\section*{The Landau--Zener formula from parabolic cylinder functions}

\subsection*{Statement}

The premises are the following.
\begin{enumerate}
\item The state is a normalised superposition $c_1(t)|1\rangle+c_2(t)|2\rangle$ of two orthonormal, time-independent states, called diabatic.
\item The amplitudes obey the Schr\"odinger equation
\begin{equation}\label{eq:model}
i\hbar\frac{d}{dt}\begin{pmatrix}c_1\\ c_2\end{pmatrix}
=\begin{pmatrix}\alpha t/2 & a\\ a & -\alpha t/2\end{pmatrix}
\begin{pmatrix}c_1\\ c_2\end{pmatrix}
\end{equation}
for all real $t$, with constants $\alpha>0$ and $a>0$.
\item The system starts in $|1\rangle$, in the sense that $|c_2|\to0$ as $t\to-\infty$.
\end{enumerate}
In this convention $\alpha$ is the rate of change of the \emph{difference} of the diabatic energies, $E_1-E_2=\alpha t$, and the smallest gap between the eigenvalues of the Hamiltonian is $2a$. An energy added to both diagonal elements changes the common phase of the amplitudes, and a constant phase of the coupling can be absorbed in $|2\rangle$, so neither affects the probabilities.

Under these premises the probability of staying in the diabatic state $|1\rangle$ is
\begin{equation}\label{eq:LZ}
P=\lim_{t\to+\infty}|c_1|^2=e^{-2\pi\delta},\qquad \delta=\frac{a^2}{\hbar\alpha},
\end{equation}
for every $\delta>0$, and the probability of ending in $|2\rangle$ is $1-P$. At finite times the amplitudes are, up to a common constant phase,
\begin{equation}\label{eq:solution}
c_1=e^{-\pi\delta/4}D_\nu(z),\qquad
c_2=-e^{i\pi/4}\sqrt{\delta}\,e^{-\pi\delta/4}D_{\nu-1}(z),
\end{equation}
where $D_\nu$ is the parabolic cylinder function and
\begin{equation}\label{eq:variables}
\nu=-i\delta,\qquad z=-e^{i\pi/4}\tau,\qquad \tau=\sqrt{\alpha/\hbar}\;t .
\end{equation}

\subsection*{Proof}

\paragraph{Step 1: reduction to Weber's equation.}
With a dot for $d/d\tau$, Eq.~\eqref{eq:model} reads
\begin{equation}\label{eq:scaled}
i\dot c_1=\frac{\tau}{2}c_1+\sqrt\delta\,c_2,\qquad
i\dot c_2=\sqrt\delta\,c_1-\frac{\tau}{2}c_2 .
\end{equation}
The first equation gives
\begin{equation}\label{eq:c2}
\sqrt\delta\,c_2=i\dot c_1-\frac{\tau}{2}c_1 .
\end{equation}
Multiplying the second by $\sqrt\delta$ and inserting Eq.~\eqref{eq:c2} yields
\[
-\ddot c_1-\frac i2c_1-\frac{i\tau}{2}\dot c_1
=\delta\,c_1-\frac{i\tau}{2}\dot c_1+\frac{\tau^2}{4}c_1 .
\]
The first derivatives cancel, leaving
\begin{equation}\label{eq:second}
\ddot c_1+\Bigl(\delta+\frac i2+\frac{\tau^2}{4}\Bigr)c_1=0 .
\end{equation}
These operations are reversible, so each solution of Eq.~\eqref{eq:second}, with $c_2$ taken from Eq.~\eqref{eq:c2}, solves the pair \eqref{eq:scaled}.

For the variable $z$ of Eq.~\eqref{eq:variables}, $d^2/d\tau^2=i\,d^2/dz^2$ and $\tau^2=-iz^2$. After division by $i$, Eq.~\eqref{eq:second} becomes Weber's equation
\begin{equation}\label{eq:weber}
\frac{d^2w}{dz^2}+\Bigl(\mu+\frac12-\frac{z^2}{4}\Bigr)w=0
\end{equation}
for $w=c_1$, with order $\mu=\nu=-i\delta$. As time increases, $z$ comes in from infinity along the ray $\arg z=\pi/4$, passes through the origin at the crossing, and leaves along $\arg z=-3\pi/4$.

\paragraph{Step 2: the function $D_\mu$ and its connection formula.}
For complex $\mu$, Whittaker's function $D_\mu(z)$ is the entire solution of Eq.~\eqref{eq:weber} with
\begin{equation}\label{eq:asym}
D_\mu(z)=z^\mu e^{-z^2/4}\bigl[1+O(z^{-2})\bigr],\qquad |z|\to\infty,
\end{equation}
on rays with $|\arg z|<3\pi/4$, the power taking its principal value. We use its standard recurrence relation
\begin{equation}\label{eq:rec}
D_\mu'(z)=-\frac z2D_\mu(z)+\mu D_{\mu-1}(z)
\end{equation}
and its values at the origin,
\begin{equation}\label{eq:origin}
D_\mu(0)=\frac{2^{\mu/2}\sqrt\pi}{\Gamma\bigl(\frac{1-\mu}{2}\bigr)},\qquad
D_\mu'(0)=-\frac{2^{(\mu+1)/2}\sqrt\pi}{\Gamma\bigl(-\frac\mu2\bigr)} .
\end{equation}
A prime denotes the derivative with respect to the argument.

The outgoing ray is not inside the sector of Eq.~\eqref{eq:asym}. It is reached with the connection formula
\begin{equation}\label{eq:conn}
D_\mu(z)=e^{-i\pi\mu}D_\mu(-z)
+\frac{\sqrt{2\pi}}{\Gamma(-\mu)}\,e^{-i\pi(\mu+1)/2}D_{-\mu-1}(iz).
\end{equation}
To prove it, observe that Eq.~\eqref{eq:weber} is unchanged by $z\to-z$ and by the joint replacement $z\to iz$, $\mu\to-\mu-1$. Both sides of Eq.~\eqref{eq:conn} therefore solve the same second-order equation, and it suffices to compare their values and slopes at $z=0$. The duplication and reflection formulas
\[
\Gamma(-\mu)=\frac{2^{-\mu-1}}{\sqrt\pi}\,\Gamma\Bigl(-\frac\mu2\Bigr)\Gamma\Bigl(\frac{1-\mu}{2}\Bigr),\qquad
\Gamma(x)\Gamma(1-x)=\frac{\pi}{\sin\pi x},
\]
applied to Eq.~\eqref{eq:origin}, give
\begin{align*}
\frac{\sqrt{2\pi}}{\Gamma(-\mu)}D_{-\mu-1}(0)&=-2\sin\frac{\pi\mu}{2}\;D_\mu(0),\\
\frac{\sqrt{2\pi}}{\Gamma(-\mu)}D'_{-\mu-1}(0)&=2\cos\frac{\pi\mu}{2}\;D'_\mu(0).
\end{align*}
The value and the slope of the right side of Eq.~\eqref{eq:conn} at the origin are thus $D_\mu(0)$ and $D_\mu'(0)$ multiplied, respectively, by
\[
e^{-i\pi\mu}+2ie^{-i\pi\mu/2}\sin\frac{\pi\mu}{2}=1,\qquad
-e^{-i\pi\mu}+2e^{-i\pi\mu/2}\cos\frac{\pi\mu}{2}=1 .
\]
This proves Eq.~\eqref{eq:conn}.

\paragraph{Step 3: behaviour on the rays $\arg z=\pm\pi/4$.}
Put $s=|\tau|$ and define the real phase
\[
\varphi=\frac{s^2}{4}+\delta\ln s .
\]
On the two rays, $z^\mu=s^\mu e^{\pm i\pi\mu/4}$ and $e^{-z^2/4}=e^{\mp is^2/4}$. With $\nu=-i\delta$, Eq.~\eqref{eq:asym} gives for $s\to\infty$
\begin{align}
D_\nu(se^{i\pi/4})&=e^{\pi\delta/4}e^{-i\varphi}+O(s^{-2}),\label{eq:r1}\\
D_{\nu-1}(se^{i\pi/4})&=O(s^{-1}),\label{eq:r2}\\
D_{-\nu}(se^{-i\pi/4})&=e^{\pi\delta/4}e^{i\varphi}+O(s^{-2}),\label{eq:r3}\\
D_{-\nu-1}(se^{-i\pi/4})&=e^{\pi\delta/4}e^{i\pi/4}\,\frac{e^{i\varphi}}{s}+O(s^{-3}).\label{eq:r4}
\end{align}

\paragraph{Step 4: the initial condition.}
Take $c_1=AD_\nu(z)$ with a constant $A$. Since $dz/d\tau=-e^{i\pi/4}$, the recurrence relation \eqref{eq:rec} gives
\[
i\dot c_1=-ie^{i\pi/4}A\Bigl[-\frac z2D_\nu(z)-i\delta D_{\nu-1}(z)\Bigr]
=\frac\tau2c_1-e^{i\pi/4}\delta\,AD_{\nu-1}(z).
\]
Equation~\eqref{eq:c2} then yields $c_2=-e^{i\pi/4}\sqrt\delta\,AD_{\nu-1}(z)$.

For negative $\tau$ the argument is $z=se^{i\pi/4}$. By Eqs.~\eqref{eq:r1} and \eqref{eq:r2}, $c_2\to0$ and $|c_1|\to|A|e^{\pi\delta/4}$ as $\tau\to-\infty$. The Hamiltonian is Hermitian, so the norm is constant, and the choice $A=e^{-\pi\delta/4}$ makes it equal to one. This is the solution \eqref{eq:solution}, with
\begin{equation}\label{eq:early}
c_1=e^{-i\varphi}+O(s^{-2}),\qquad c_2=O(s^{-1}),\qquad \tau\to-\infty .
\end{equation}

It is unique up to a constant phase. Complex conjugation of Eq.~\eqref{eq:scaled} shows that the pair $(-c_2^*,c_1^*)$ is also a solution. It is orthogonal to $(c_1,c_2)$, so every solution is a linear combination of the two. Its second component tends to modulus one as $\tau\to-\infty$, and the third premise therefore forces its coefficient to vanish. Normalisation fixes the modulus of the remaining coefficient.

\paragraph{Step 5: the limit of late times.}
For positive $\tau$ we have $-z=se^{i\pi/4}$ and $iz=se^{-i\pi/4}$. Both functions on the right side of Eq.~\eqref{eq:conn} are then evaluated on the rays of Step~3.

For $\mu=\nu$ the exponential factors are $e^{-i\pi\nu}=e^{-\pi\delta}$ and $e^{-i\pi(\nu+1)/2}=-ie^{-\pi\delta/2}$, and $1/\Gamma(-\nu)=i\delta/\Gamma(1+i\delta)$. Equations~\eqref{eq:r1} and \eqref{eq:r4} give
\begin{equation}\label{eq:late1}
c_1=e^{-\pi\delta}e^{-i\varphi}+\frac{\sqrt\delta\,Q}{\tau}\,e^{i\varphi}+O(\tau^{-2}),
\end{equation}
where
\begin{equation}\label{eq:Q}
Q=\frac{\sqrt{2\pi\delta}\;e^{i\pi/4}\,e^{-\pi\delta/2}}{\Gamma(1+i\delta)} .
\end{equation}
The second term of Eq.~\eqref{eq:late1} vanishes in the limit, so $|c_1|^2\to e^{-2\pi\delta}$. This is Eq.~\eqref{eq:LZ}.

For $\mu=\nu-1$ the first term of Eq.~\eqref{eq:conn} vanishes in the limit by Eq.~\eqref{eq:r2}. The second term is $\sqrt{2\pi}\,e^{-\pi\delta/2}D_{-\nu}(iz)/\Gamma(1+i\delta)$, and Eq.~\eqref{eq:r3} gives
\begin{equation}\label{eq:late2}
c_2=-Q\,e^{i\varphi}+O(\tau^{-1}).
\end{equation}
By the reflection formula, $|\Gamma(1+i\delta)|^2=i\delta\,\Gamma(i\delta)\Gamma(1-i\delta)=\pi\delta/\sinh\pi\delta$. Hence
\begin{equation}\label{eq:transfer}
\lim_{t\to+\infty}|c_2|^2=|Q|^2=2e^{-\pi\delta}\sinh\pi\delta=1-e^{-2\pi\delta},
\end{equation}
which completes the proof.

\subsection*{Consequences}

The instantaneous eigenvalues, or adiabatic energies, are $\pm\sqrt{a^2+\alpha^2t^2/4}$. As $|t|\to\infty$ their eigenvectors tend to the diabatic states, with $|1\rangle$ the lower level at early times and the upper level at late times. Thus $P$ is also the probability of a transition from the lower to the upper adiabatic level. It tends to zero for a slow sweep, $\delta\to\infty$. For a fast sweep, expansion of Eq.~\eqref{eq:transfer} gives $1-P=2\pi\delta+O(\delta^2)$.

The second solution $(-c_2^*,c_1^*)$ starts in $|2\rangle$, and its second component has modulus $|c_1|$. The probability of staying in the initial diabatic state is therefore the same for either starting state.

The squared modulus of Eq.~\eqref{eq:late1} is
\begin{equation}\label{eq:approach}
|c_1|^2=P+\frac{2\sqrt{\delta P(1-P)}}{\tau}\cos(2\varphi+\arg Q)+O(\tau^{-2}),
\end{equation}
so the diabatic population approaches its limit through oscillations whose amplitude falls as $1/\tau$.

The exact population $|c_1|^2$ from Eq.~\eqref{eq:solution} is compared in the figure with its limit $P=e^{-2\pi\delta}$, drawn as a horizontal line, for $\delta=$ 0.05, for $\delta=$ 0.242 (the value of the rubidium example below) and for $\delta=$ 0.5. The population drops within a few units of $\tau$ around the crossing, and the drop is deeper for larger $\delta$. It then oscillates about $P$ with rising frequency and slowly decreasing amplitude.

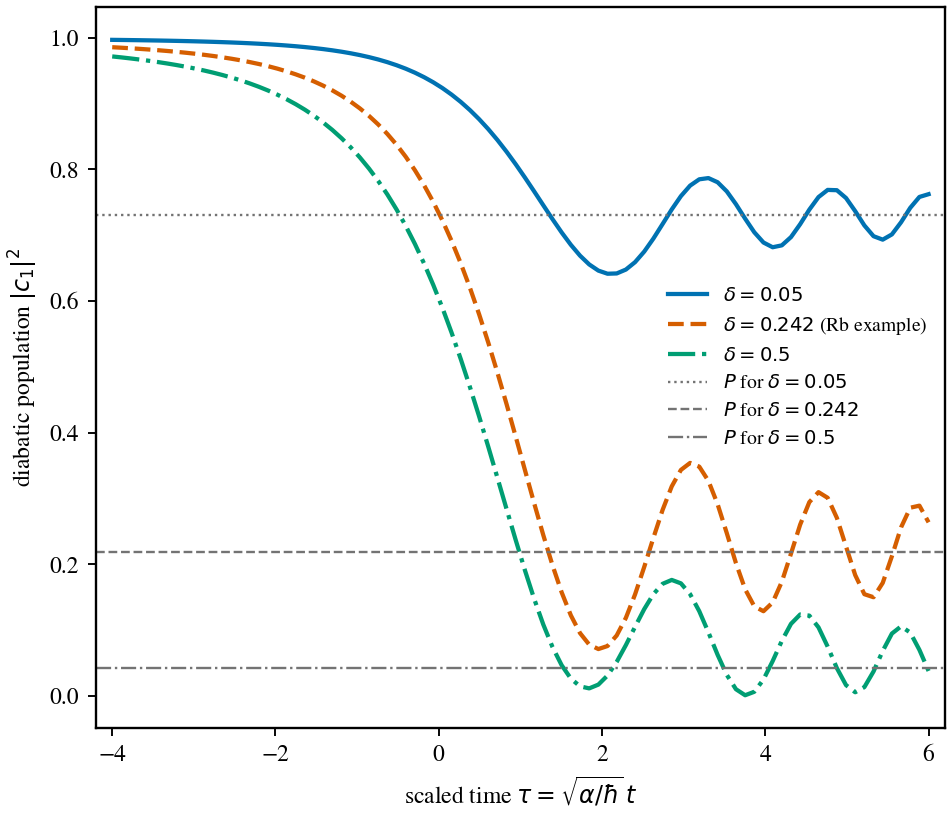

\subsection*{Illustration: Feshbach association of a $^{87}$Rb pair on a lattice site}

Model the site as an isotropic harmonic well of angular frequency $\omega$ holding two atoms of mass $m$, with the centre-of-mass motion decoupled. Let $|1\rangle$ be the atom pair in the ground state of the relative motion. For the reduced mass $m/2$ its wave function is
\[
\psi(r)=\frac{e^{-r^2/2r_0^2}}{\pi^{3/4}r_0^{3/2}},\qquad r_0=\sqrt{\frac{2\hbar}{m\omega}} .
\]
Let $|2\rangle$ be the closed-channel molecule. The model retains these two states and omits excited trap levels and molecular decay. Their energy difference is taken to be linear in the magnetic field, $E_2-E_1=\Delta\mu\,(B-B_c)$, where $\Delta\mu>0$ is the difference of magnetic moments and $B_c$ the crossing field. A downward ramp $B=B_c-\beta t$, extended over all $t$, gives Eq.~\eqref{eq:model} with $\alpha=\Delta\mu\,\beta$.

The coupling is fixed by matching to a resonant scattering length
\[
\ell(B)=\ell_{\rm bg}\Bigl(1-\frac{\Delta B}{B-B_0}\Bigr),
\]
with background value $\ell_{\rm bg}$, width $\Delta B$ and pole $B_0$. To first order, a contact interaction of scattering length $\ell$ shifts the pair energy by $(4\pi\hbar^2\ell/m)|\psi(0)|^2$. The constant background part is included in $E_1$. Far from the crossing, the two-state Hamiltonian shifts the pair level by $-a^2/[\Delta\mu\,(B-B_c)]$ to leading order. We require this to equal the resonant part of the contact shift at leading order in the inverse detuning, where the constant offset $B_c-B_0$ drops out. Then
\begin{equation}\label{eq:coupling}
a^2=\frac{4\pi\hbar^2\ell_{\rm bg}}{m}\,\Delta\mu\,\Delta B\,|\psi(0)|^2
=\frac{2}{\sqrt\pi}\,\frac{\ell_{\rm bg}}{r_0}\,\hbar\omega\,\Delta\mu\,\Delta B .
\end{equation}
In $\delta=a^2/(\hbar\,\Delta\mu\,\beta)$ the magnetic moment cancels, and the association probability is
\begin{equation}\label{eq:assoc}
1-P=1-e^{-\beta_0/\beta},\qquad
\beta_0=4\sqrt\pi\,\omega\,\Delta B\,\frac{\ell_{\rm bg}}{r_0} .
\end{equation}

Take the mass $m=$ 86.91 amu and the ramp rate $\beta=$ 50 mT/s as given. The assumed parameters of the model are $\omega/2\pi=$ 30 kHz, $\ell_{\rm bg}=$ 5 nm, $\Delta B=$ 0.001 mT and $\Delta\mu=$ 1 $\mu_B$, with $\mu_B$ the Bohr magneton; the results below belong to this model. The oscillator length is $r_0=$ 88.1 nm, the coupling is $a/(2\pi\hbar)=$ 5.19 kHz, and $\beta_0=$ 75.9 mT/s. Hence $\delta=$ 0.242. The atoms remain unbound with probability $P=$ 0.219 and form the molecule with probability $1-P=$ 0.781. By Eq.~\eqref{eq:assoc}, an association probability of at least $p$ requires $\beta\le-\beta_0/\ln(1-p)$, which for $p=$ 0.99 is a ramp rate of at most 16.5 mT/s.